\section*{The diamagnetic term from negative-energy states}

\textbf{Problem.} The Dirac Hamiltonian is linear in the vector potential. (a) Obtain the diamagnetic term $q^2A^2/2m$ in second order. (b) Recover it in hole theory. (c) Show that the two descriptions give the same amplitude for photon scattering. (d) Take the Thomson limit. (e) Separate the positive- and negative-energy parts of the forward amplitude. (f) Evaluate the results for X-rays on a free-electron model of carbon.

\subsection*{Premises and conventions}

SI units are used. The electron has mass $m$ and charge $q=-e$. There is no scalar potential, and electrons do not interact with one another. The Hamiltonian is $H_0+V$, with
\begin{equation}
H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2,\qquad V=-cq\,\boldsymbol\alpha\cdot\mathbf A ,
\end{equation}
and $V$ is treated to second order. The Dirac matrices obey
\begin{equation}
\{\alpha_j,\alpha_l\}=2\delta_{jl},\qquad \{\alpha_j,\beta\}=0,\qquad \beta^2=1 .
\label{eq:algebra}
\end{equation}
Hence $H_0^2=E_p^2$, with $E_p=\sqrt{m^2c^4+c^2p^2}$, and the projectors on the two-dimensional spaces of energy $\pm E_p$ are
\begin{equation}
\Lambda_\pm(\mathbf p)=\frac12\left(1\pm\frac{H_0(\mathbf p)}{E_p}\right).
\label{eq:proj}
\end{equation}
Plane waves are normalised in a periodic box of volume $\mathcal V$, with spinors $u^\dagger u=1$. The labels $i,f,r$ denote positive-energy states, $n$ denotes negative-energy states, and $j,l$ run over both kinds when they label states.

In hole theory the vacuum $|0\rangle$ has every state $n$ filled, and the energy of an electron is measured from that of the vacuum in the same field. A momentum cutoff, above all electron and photon momenta considered, keeps the sums over the filled sea finite.

\subsection*{(a) One-electron theory}

Take $\mathbf A$ constant and uniform. Then $V$ conserves the canonical momentum $\mathbf p$ and acts among the four states of that momentum. Equation~\eqref{eq:algebra} gives $\{H_0,V\}=-2qc^2\,\mathbf p\cdot\mathbf A$. Multiplying on both sides by $\Lambda_+$ yields
\begin{equation}
\Lambda_+V\Lambda_+=-\frac{qc^2\,\mathbf p\cdot\mathbf A}{E_p}\,\Lambda_+ .
\label{eq:first}
\end{equation}
Thus $V$ does not connect different positive-energy states. The second-order shift comes from the two negative-energy states, each with denominator $E_i-E_n=2E_p$.

Insert $\Lambda_-=1-\Lambda_+$ and use $V^2=c^2q^2A^2$:
\begin{equation}
\begin{aligned}
\Lambda_+V\Lambda_-V\Lambda_+&=\Lambda_+V^2\Lambda_+-(\Lambda_+V\Lambda_+)^2\\
&=c^2q^2\left[A^2-\frac{c^2(\mathbf p\cdot\mathbf A)^2}{E_p^2}\right]\Lambda_+ .
\end{aligned}
\end{equation}
This is a multiple of $\Lambda_+$, so the spin degeneracy is preserved and both spin states shift by
\begin{equation}
E^{(2)}=\sum_n\frac{|V_{ni}|^2}{E_i-E_n}
=\frac{c^2q^2}{2E_p}\left[A^2-\frac{c^2(\mathbf p\cdot\mathbf A)^2}{E_p^2}\right].
\label{eq:second}
\end{equation}
At $\mathbf p=0$ the first-order shift vanishes, the denominator is $2mc^2$, and
\begin{equation}
\boxed{E^{(2)}=\frac{c^2q^2A^2}{2mc^2}=+\frac{q^2A^2}{2m}} .
\label{eq:dia}
\end{equation}
The shift is positive because the intermediate states lie below the initial state. As a check, the Taylor expansion in $\mathbf A$ of the eigenvalue $\sqrt{m^2c^4+c^2(\mathbf p-q\mathbf A)^2}$ of $H_0+V$ reproduces the shifts \eqref{eq:first} and \eqref{eq:second}.

\subsection*{(b) Hole theory}

The perturbation is now $\hat V=\sum_{jl}V_{jl}\,a_j^\dagger a_l$, with anticommuting operators $a_j$. The transitions $i\to n$ used in (a) are forbidden, since the states $n$ are occupied. However, $\hat V$ can lift a sea electron from $n$ to an empty state $r$, creating a virtual electron--positron pair. The vacuum therefore shifts by
\begin{equation}
E^{(2)}_{\rm vac}=\sum_r\sum_n\frac{|V_{rn}|^2}{E_n-E_r},
\end{equation}
a sum in which no term is positive.

Add an electron in state $i$. By \eqref{eq:first} it has no transition to another positive-energy state. By the Pauli principle it blocks the pair transitions with $r=i$, and it leaves the others unchanged:
\begin{equation}
E^{(2)}_{{\rm vac}+i}=\sum_{r\ne i}\sum_n\frac{|V_{rn}|^2}{E_n-E_r}.
\end{equation}
The shift of the electron's energy is the difference,
\begin{equation}
E^{(2)}_{{\rm vac}+i}-E^{(2)}_{\rm vac}
=-\sum_n\frac{|V_{in}|^2}{E_n-E_i}
=\sum_n\frac{|V_{ni}|^2}{E_i-E_n},
\label{eq:hole}
\end{equation}
where the last step uses the hermiticity of $V$. The cutoff has dropped out, and \eqref{eq:hole} equals \eqref{eq:second}. At $\mathbf p=0$ the electron removes a contribution $-q^2A^2/2m$ from the vacuum energy, which raises the total energy by $q^2A^2/2m$.

\subsection*{(c) Photon scattering and the Z diagram}

Let a photon $(\mathbf k,\boldsymbol\epsilon)$ scatter into $(\mathbf k',\boldsymbol\epsilon')$ while the electron goes from $i$ to $f$. The polarisations are real transverse unit vectors, $\omega=ck$, and $\mathbf k'\ne\mathbf k$, so that $f\ne i$. In Coulomb gauge a mode of the quantised field has amplitude $A_\omega=\sqrt{\hbar/2\varepsilon_0\omega\mathcal V}$. The absorption and emission vertices are
\begin{equation}
V^{a}=-cqA_\omega\,\boldsymbol\alpha\cdot\boldsymbol\epsilon\;e^{i\mathbf k\cdot\mathbf r},\qquad
V^{e}=-cqA_{\omega'}\,\boldsymbol\alpha\cdot\boldsymbol\epsilon'\,e^{-i\mathbf k'\cdot\mathbf r}.
\end{equation}
Energy conservation requires
\begin{equation}
E_i+\hbar\omega=E_f+\hbar\omega' .
\label{eq:shell}
\end{equation}
In one-electron theory the two orders of the vertices give
\begin{equation}
T=\sum_j\left[\frac{V^e_{fj}V^a_{ji}}{E_i+\hbar\omega-E_j}
+\frac{V^a_{fj}V^e_{ji}}{E_i-\hbar\omega'-E_j}\right].
\label{eq:T}
\end{equation}

In hole theory the terms with positive-energy $j$ are unchanged. The terms with $j=n$ are replaced by a process in which the first vertex lifts a sea electron from $n$ to $f$, and the second drops the original electron from $i$ into the hole. Its sign follows from anticommutation:
\begin{equation}
(a_n^\dagger a_i)(a_f^\dagger a_n)\,a_i^\dagger|0\rangle
=a_n^\dagger a_n\,a_ia_f^\dagger a_i^\dagger|0\rangle
=-a_f^\dagger|0\rangle .
\label{eq:sign}
\end{equation}
The pair adds the energy $E_f-E_n$ to the intermediate state. If the first vertex emits $\mathbf k'$, the initial energy minus the intermediate energy is $E_n-E_f-\hbar\omega'$. If it absorbs $\mathbf k$, the difference is $E_n-E_f+\hbar\omega$. The pair contribution is therefore
\begin{equation}
T_Z=-\sum_n\left[\frac{V^e_{fn}V^a_{ni}}{E_n-E_f-\hbar\omega'}
+\frac{V^a_{fn}V^e_{ni}}{E_n-E_f+\hbar\omega}\right].
\label{eq:Z}
\end{equation}
By \eqref{eq:shell},
\begin{equation}
\begin{aligned}
E_n-E_f-\hbar\omega'&=-(E_i+\hbar\omega-E_n),\\
E_n-E_f+\hbar\omega&=-(E_i-\hbar\omega'-E_n).
\end{aligned}
\end{equation}
The reversed denominators cancel the sign from \eqref{eq:sign}. Hence $T_Z$ equals the negative-energy part of \eqref{eq:T}, term by term.

In this process the outgoing electron is created before the incoming one is annihilated. The fermion line runs forward in time to the later vertex, backward to the earlier vertex as the positron, and forward again. This zigzag is the Z diagram. The subtraction \eqref{eq:hole} is its counterpart for $f=i$ and a static field.

\subsection*{(d) Thomson limit}

Let the electron start at rest, so that $\beta u_i=u_i$, and define $x=\hbar\omega/mc^2$. For scattering angle $\theta$, the recoil momentum $\hbar(\mathbf k-\mathbf k')$ and \eqref{eq:shell} give
\begin{equation}
\frac{\omega'}{\omega}=\frac1{1+x(1-\cos\theta)} .
\end{equation}
Momentum conservation fixes the intermediate momenta in \eqref{eq:T} as $\hbar\mathbf k$ and $-\hbar\mathbf k'$. Write $T=(q^2A_\omega A_{\omega'}/m)\,M$ and abbreviate $\alpha_v=\boldsymbol\alpha\cdot\mathbf v$ for any vector $\mathbf v$. Then
\begin{equation}
\begin{aligned}
M=mc^2\,u_f^\dagger\big[&\alpha_{\epsilon'}\,G(mc^2+\hbar\omega,\hbar\mathbf k)\,\alpha_\epsilon\\
&+\alpha_\epsilon\,G(mc^2-\hbar\omega',-\hbar\mathbf k')\,\alpha_{\epsilon'}\big]u_i ,
\end{aligned}
\label{eq:M}
\end{equation}
where the sum over intermediate states is
\begin{equation}
G(z,\mathbf p)=\frac{\Lambda_+}{z-E_p}+\frac{\Lambda_-}{z+E_p}
=\frac{z+H_0(\mathbf p)}{z^2-E_p^2}.
\label{eq:G}
\end{equation}
The two projectors split $M$ into $M_++M_-$.

First consider $M_-$ as $x\to0$. Both denominators tend to $2mc^2$, and $\Lambda_-\to(1-\beta)/2$. Since $\beta\alpha_\epsilon u_i=-\alpha_\epsilon u_i$, this projector leaves $\alpha_\epsilon u_i$ unchanged, and likewise $\alpha_{\epsilon'}u_i$. With spin labels $s,s'$,
\begin{equation}
M_-\to\tfrac12\,u_f^\dagger\{\alpha_{\epsilon'},\alpha_\epsilon\}u_i
=\boldsymbol\epsilon\cdot\boldsymbol\epsilon'\,\delta_{s's}.
\label{eq:Mminus}
\end{equation}

The denominators of $M_+$ vanish as $x\to0$, so its limit is found from the complete amplitude. Use the last form in \eqref{eq:G}. In the first term of \eqref{eq:M} the denominator is $2mc^2\hbar\omega$. The mass terms in the numerator cancel on $\alpha_\epsilon u_i$, leaving $\hbar\omega(1+\alpha_{\hat k})$, where $\hat{\mathbf k}=\mathbf k/k$. In the second term the denominator is $-2mc^2\hbar\omega'$ and the numerator becomes $-\hbar\omega'(1+\alpha_{\hat k'})$. Therefore
\begin{equation}
M=u_f^\dagger\left[\boldsymbol\epsilon\cdot\boldsymbol\epsilon'
+\tfrac12\alpha_{\epsilon'}\alpha_{\hat k}\alpha_\epsilon
+\tfrac12\alpha_\epsilon\alpha_{\hat k'}\alpha_{\epsilon'}\right]u_i .
\end{equation}
As $x\to0$, $u_f$ becomes a rest spinor with $\beta=+1$. A product of three $\alpha$ matrices anticommutes with $\beta$ and has no matrix element between two such spinors. Thus $M$ has the same limit as $M_-$, so $M_+\to0$, and in this limit
\begin{equation}
T=\frac{q^2}{m}A_\omega A_{\omega'}\,\boldsymbol\epsilon\cdot\boldsymbol\epsilon'\,\delta_{s's}.
\end{equation}
This is the first-order matrix element of $q^2\mathbf A^2/2m$, because the product of the absorbing and emitting parts of $\mathbf A$ occurs twice in $\mathbf A^2$.

In the same limit $\omega'/\omega\to1$ and the recoil velocity vanishes. The density of final states per unit energy and solid angle is then that of the photon, $\mathcal V\omega^2/(2\pi)^3\hbar c^3$. Dividing the golden-rule rate by the incident flux $c/\mathcal V$ gives
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{\mathcal V}{c}\,\frac{2\pi}{\hbar}\,|T|^2\,
\frac{\mathcal V\omega^2}{(2\pi)^3\hbar c^3}
=r_e^2(\boldsymbol\epsilon\cdot\boldsymbol\epsilon')^2,\qquad
r_e=\frac{q^2}{4\pi\varepsilon_0mc^2}.
\end{equation}
The polarisation sum $\sum\epsilon_j\epsilon_l=\delta_{jl}-\hat k_j\hat k_l$ turns $(\boldsymbol\epsilon\cdot\boldsymbol\epsilon')^2$, averaged over $\boldsymbol\epsilon$ and summed over $\boldsymbol\epsilon'$, into $(1+\cos^2\theta)/2$. Integration gives the Thomson cross section,
\begin{equation}
\sigma_T=\pi r_e^2\int_0^\pi(1+\cos^2\theta)\sin\theta\,d\theta=\frac{8\pi}{3}r_e^2 .
\label{eq:thomson}
\end{equation}

\subsection*{(e) Forward amplitude at finite photon energy}

Let $\theta\to0$ at fixed $x$, with polarisation and spin unchanged, and put $E_k=mc^2\sqrt{1+x^2}$. In the normalised spinor $\alpha_\epsilon u_i$ the expectation of $\beta$ is $-1$ and that of $\boldsymbol\alpha$ is zero. Equation~\eqref{eq:proj} then gives, for either intermediate momentum,
\begin{equation}
u_i^\dagger\alpha_\epsilon\Lambda_\pm\alpha_\epsilon u_i=\frac12\left(1\mp\frac{mc^2}{E_k}\right).
\end{equation}
Since $(\hbar\omega)^2=E_k^2-m^2c^4$, the denominators combine to
\begin{equation}
\frac1{mc^2\mp E_k+\hbar\omega}+\frac1{mc^2\mp E_k-\hbar\omega}
=\frac{2(mc^2\mp E_k)}{2mc^2(mc^2\mp E_k)}=\frac1{mc^2}.
\end{equation}
Consequently
\begin{equation}
M_\pm=\frac12\left(1\mp\frac1{\sqrt{1+x^2}}\right),\qquad M_++M_-=1 ,
\label{eq:split}
\end{equation}
and the expansion of $M_+$ begins with $x^2/4$.

The two parts $M_\pm$ of the forward amplitude are plotted against $x$ for an electron initially at rest, with polarisation and spin unchanged. For $x\ll1$, as for the 8 keV X-rays of part (f), the negative-energy states supply almost the whole amplitude. The positive-energy part becomes appreciable near $x=1$, and both parts approach $1/2$ for $x\gg1$, while their sum keeps the Thomson value $1$ at every energy.

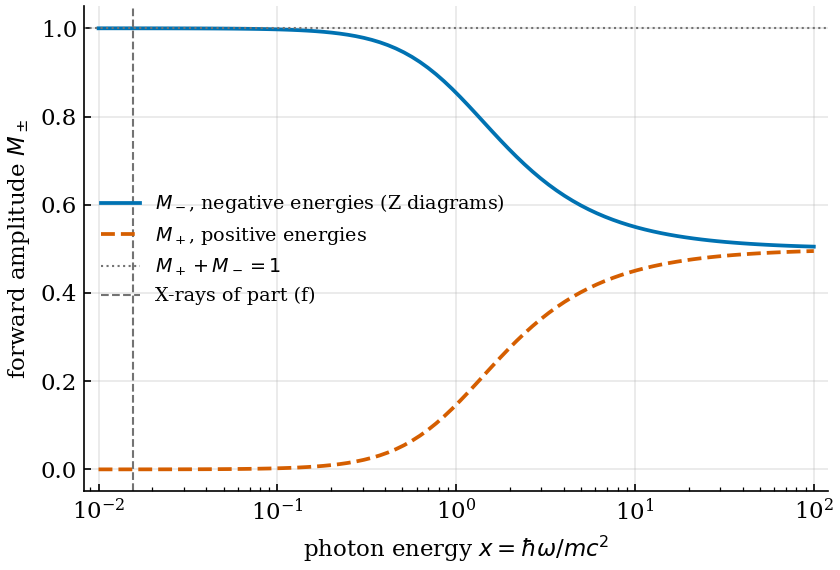

\subsection*{(f) X-rays on carbon}

As an assumed model, represent a carbon atom of mass 12~amu by 6 free electrons at rest whose cross sections add. Take a photon energy of 8~keV, so that $x=0.0157$.

In the forward direction the two Z-diagram denominators have magnitudes
\begin{equation}
\begin{aligned}
mc^2+E_k+\hbar\omega&=1030.1\ \mathrm{keV},\\
mc^2+E_k-\hbar\omega&=1014.1\ \mathrm{keV}.
\end{aligned}
\end{equation}
Both lie within one percent of $2mc^2=1022.0$~keV. For unchanged polarisation and spin, \eqref{eq:split} gives
\begin{equation}
M_-=0.999939,\qquad M_+=6.13 \times 10^{-5}.
\end{equation}
Omitting the pair terms would reduce the component of the forward intensity with unchanged polarisation and spin to the fraction $M_+^2=3.75 \times 10^{-9}$ of its value.

With $r_e=2.82 \times 10^{-15}$~m, the Thomson limit \eqref{eq:thomson} is $\sigma_T=6.65 \times 10^{-25}\ \mathrm{cm^2}$ per electron. In that limit the cross section of the model atom and its cross section per unit mass are
\begin{equation}
\begin{aligned}
\sigma_{\rm C}&=6\,\sigma_T=3.99 \times 10^{-24}\ \mathrm{cm^2},\\
\sigma_{\rm C}/m_{\rm C}&=0.200\ \mathrm{cm^2/g}.
\end{aligned}
\end{equation}
By \eqref{eq:Mminus}, these limiting values come entirely from the negative-energy intermediate states, which in hole theory are the Z diagrams.